## Levin's direct method for the Brownian noise of an elastic body

### Premises and conventions

An elastic body is in thermal equilibrium at temperature $T$. Its surface lies at $z=0$, with $z$ pointing into the body, and $u_z(\mathbf r,t)$ is the normal displacement at the surface point $\mathbf r$. A light beam reads out the weighted mean

$$x(t)=\int p(\mathbf r)\,u_z(\mathbf r,t)\,d^2r,\qquad p(\mathbf r)=\frac{2}{\pi w^2}\,e^{-2r^2/w^2},\qquad \int p\,d^2r=1, \tag{1}$$

where $w$ is the radius at which the beam intensity has fallen to $1/e^2$ of its central value. The origin of $x$ is chosen so that $\langle x\rangle=0$ in equilibrium.

The premises are:

1. The body responds linearly to small forces, and $hf\ll k_BT$ at the read-out frequency $f$. Its internal degrees of freedom may be classical or quantum mechanical. The correlation function $C(t)=\langle x(t)x(0)\rangle$, symmetrized in the quantum case, tends to zero at long times.
2. At the read-out frequency $f=\omega/2\pi$ the inertia of the elastic deformation is dropped, so the stress is in static balance at each instant.
3. All elastic constants share one loss angle $\phi\ll1$, the same at every point. Its value at $f$ is meant.
4. For the closed formula, the body is a half-space whose displacement vanishes at infinity. It is isotropic, with Young's modulus $Y$ and Poisson ratio $\sigma$.

The spectral density is one-sided, $\langle x^2\rangle=\int_0^\infty S_x(f)\,df$, so that

$$S_x(f)=4\int_0^\infty C(t)\cos\omega t\,dt. \tag{2}$$

### Step 1: the force conjugate to the read-out

Let a generalized force $F(t)$ act through the Hamiltonian $H=H_0-F(t)\,x$. By (1) the added term is $-\int F\,p(\mathbf r)\,u_z(\mathbf r)\,d^2r$. The force per area conjugate to $u_z(\mathbf r)$ is therefore $F(t)\,p(\mathbf r)$: a pressure on the surface with the profile of the beam and total force $F$.

The linear response defines a response function $K$ and a susceptibility $\chi$:

$$\langle x(t)\rangle=\int_0^\infty K(s)\,F(t-s)\,ds,\qquad \chi(\omega)=\int_0^\infty K(t)\,e^{i\omega t}dt=\chi'+i\chi''. \tag{3}$$

### Step 2: fluctuations from the response

Let the body first obey classical mechanics. Hold a constant small force $F$ until $t=0$ and then remove it. At $t=0$ the canonical distribution is proportional to $e^{-(H_0-Fx)/k_BT}$. To first order in $F$ it equals the equilibrium distribution of $H_0$ times $1+Fx(0)/k_BT$; the normalization is unchanged at this order because $\langle x\rangle=0$. For $t>0$ the motion follows $H_0$, which gives

$$\langle x(t)\rangle=\frac{F}{k_BT}\,C(t).$$

Equation (3) gives for the same experiment $\langle x(t)\rangle=F\int_t^\infty K(s)\,ds$. Equating the two and differentiating,

$$K(t)=-\frac{1}{k_BT}\frac{dC}{dt},\qquad t>0. \tag{4}$$

Insert (4) into $\chi''=\int_0^\infty K\sin\omega t\,dt$ and integrate by parts. The boundary term vanishes at $t=0$ through the sine and at infinity through $C\to0$:

$$\chi''(\omega)=\frac{\omega}{k_BT}\int_0^\infty C(t)\cos\omega t\,dt.$$

With (2) this is the classical fluctuation-dissipation theorem

$$S_x(f)=\frac{4k_BT}{\omega}\,\chi''(\omega). \tag{5}$$

For a quantum mechanical body, the fluctuation-dissipation theorem of Callen and Welton has the factor $\frac{hf}{2}\coth\frac{hf}{2k_BT}$ in place of $k_BT$. Since $y\coth y\to1$ for $y\to0$, this factor reduces to $k_BT$ when $hf\ll k_BT$, and (5) holds under premise 1 in both cases.

### Step 3: the susceptibility from the dissipated power

Apply $F(t)=F_0\cos\omega t$. Equation (3) gives

$$\langle x(t)\rangle=F_0\left(\chi'\cos\omega t+\chi''\sin\omega t\right).$$

In the steady state the stored energy returns to its value after each period, so the mean dissipated power equals the mean power supplied:

$$W_{\rm diss}=\overline{F\,\frac{d\langle x\rangle}{dt}}
=\omega F_0^2\,\overline{\cos\omega t\left(-\chi'\sin\omega t+\chi''\cos\omega t\right)}
=\tfrac12\,\omega\,\chi''F_0^2. \tag{6}$$

Solving (6) for $\chi''$ and inserting it in (5) gives $S_x=8k_BTW_{\rm diss}/(\omega^2F_0^2)$, or with $\omega=2\pi f$

$$\boxed{S_x(f)=\frac{2k_BT}{\pi^2f^2}\,\frac{W_{\rm diss}}{F_0^2}} \tag{7}$$

This is Levin's direct result. It rests on premise 1 alone. Since $W_{\rm diss}\propto F_0^2$, the force amplitude cancels.

### Step 4: uniform loss angle

For complex amplitudes with time factor $e^{-i\omega t}$, premise 3 replaces each elastic constant $C_{ijkl}$ by $C_{ijkl}(1-i\phi)$. Under premise 2 the displacement satisfies $\partial_j(C_{ijkl}\,\partial_l u_k)=0$ with the surface load prescribed. Multiplying all constants by a common factor divides the displacement by that factor. If $c$ denotes the lossless static compliance, $x=cF$, then

$$\chi=\frac{c}{1-i\phi},\qquad \chi''=\frac{c\,\phi}{1+\phi^2}\simeq c\,\phi, \tag{8}$$

to first order in $\phi$. The lossless elastic energy at peak load is $U=\tfrac12cF_0^2$, so (6) becomes $W_{\rm diss}=2\pi f\phi\,U$, and (7) becomes

$$S_x(f)=\frac{2k_BT}{\pi f}\,c\,\phi. \tag{9}$$

What remains is a problem of static elasticity.

### Step 5: compliance of the half-space

By Boussinesq's solution, a normal point force $F$ on an isotropic half-space displaces the surface at distance $d$ by $u_z=(1-\sigma^2)F/(\pi Y d)$. Superposing the load $F\,p(\mathbf r')$ and averaging with $p(\mathbf r)$,

$$c=\frac{1-\sigma^2}{\pi Y}\,J,\qquad J=\iint\frac{p(\mathbf r)\,p(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r\,d^2r'. \tag{10}$$

Set $\mathbf r=\mathbf R+\mathbf d/2$ and $\mathbf r'=\mathbf R-\mathbf d/2$. The Jacobian is 1 and $r^2+r'^2=2R^2+d^2/2$, so

$$J=\frac{4}{\pi^2w^4}\int e^{-4R^2/w^2}d^2R\int\frac{e^{-d^2/w^2}}{d}\,d^2d.$$

The first integral is $\pi w^2/4$. In the second, $d^2d=2\pi d\,dd$ removes the singularity and leaves $2\pi\int_0^\infty e^{-d^2/w^2}dd=\pi^{3/2}w$. Hence

$$J=\frac{\sqrt\pi}{w},\qquad c=\frac{1-\sigma^2}{\sqrt\pi\,Y\,w}. \tag{11}$$

Inserting (11) in (9) gives

$$\boxed{S_x(f)=\frac{2k_BT\,(1-\sigma^2)\,\phi}{\pi^{3/2}\,f\,Y\,w}} \tag{12}$$

### Step 6: bounds for a cubic crystal

Silicon is cubic, so (12) does not apply to it directly. Equation (9) does, because steps 1 to 4 did not use isotropy, and $c$ can be enclosed between two isotropic values.

Let $\varepsilon_{ij}$ be the strain along the cubic axes, $\theta=\sum_i\varepsilon_{ii}$ and $e_{ii}=\varepsilon_{ii}-\theta/3$. The elastic energy density of a cubic crystal is

$$\frac{K_b}{2}\theta^2+C'\sum_i e_{ii}^2+C_{44}\sum_{i\ne j}\varepsilon_{ij}^2,\qquad
K_b=\frac{C_{11}+2C_{12}}{3},\quad C'=\frac{C_{11}-C_{12}}{2}. \tag{13}$$

An isotropic solid with bulk modulus $K_b$ and shear modulus $G$ has the same form with $C'=C_{44}=G$. If $C'<C_{44}$, the energy (13) of any strain field lies between those of the isotropic solids with $G=C'$ and $G=C_{44}$.

For a static load, the theorem of minimum potential energy states that the equilibrium displacement minimizes $U[u]-F_0x[u]$. The minimum value is $\tfrac12cF_0^2-cF_0^2=-\tfrac12cF_0^2$. Raising $U$ for every field cannot lower this minimum, so it cannot raise $c$. Therefore

$$c_{\rm iso}(G=C_{44})\;\le\;c_{\rm cubic}\;\le\;c_{\rm iso}(G=C'). \tag{14}$$

The isotropic energies do not depend on the crystal axes, so (14) holds for every orientation of the surface. Each bound follows from (11) with

$$Y=\frac{9K_bG}{3K_b+G},\qquad \sigma=\frac{3K_b-2G}{2(3K_b+G)}. \tag{15}$$

### Numerical illustration: a silicon cavity mirror at 124 K

The mirror is modelled as an uncoated single-crystal silicon half-space, read out at $f=$ 100 Hz with $w=$ 6 cm. The loss angle is an assumed model parameter, $\phi=$ 10⁻⁸. The compiled elastic constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated); the model takes them as its values at 124 K.

They give $K_b=$ 97.8 GPa and $C'=$ 50.9 GPa, so $C'<C_{44}$ and (14) applies. The condition $hf\ll k_BT$ is met, with $hf/k_BT=$ 3.9 × 10⁻¹¹. Equations (15) and (12) yield:

| Bounding isotropic solid | $Y$ (GPa) | $\sigma$ | $S_x$ (m²/Hz) | $\sqrt{S_x}$ (m/√Hz) |
|---|---|---|---|---|
| $G=C_{44}$, lower bound | 188 | 0.180 | 5.28 × 10⁻⁴² | 2.30 × 10⁻²¹ |
| $G=C'$, upper bound | 130 | 0.279 | 7.27 × 10⁻⁴² | 2.70 × 10⁻²¹ |

The Brownian displacement noise of the model crystal thus lies between **2.30 × 10⁻²¹ and 2.70 × 10⁻²¹ m/√Hz** at 100 Hz, whatever the orientation of its surface. Both bounds scale as $\sqrt\phi$ with the assumed loss angle.

Step 6 encloses the noise of the cubic crystal between two isotropic values, plotted here as $\sqrt{S_x}$ against the beam radius $w$ for $T=$ 124 K, $f=$ 100 Hz and $\phi=$ 10⁻⁸. Both bounds fall as $w^{-1/2}$, so a wider beam lowers the noise while the ratio of the bounds stays the same.

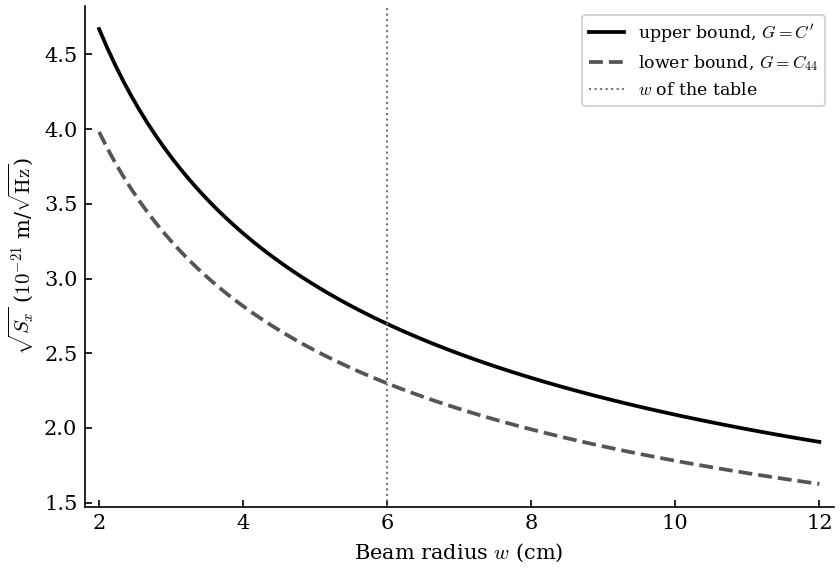

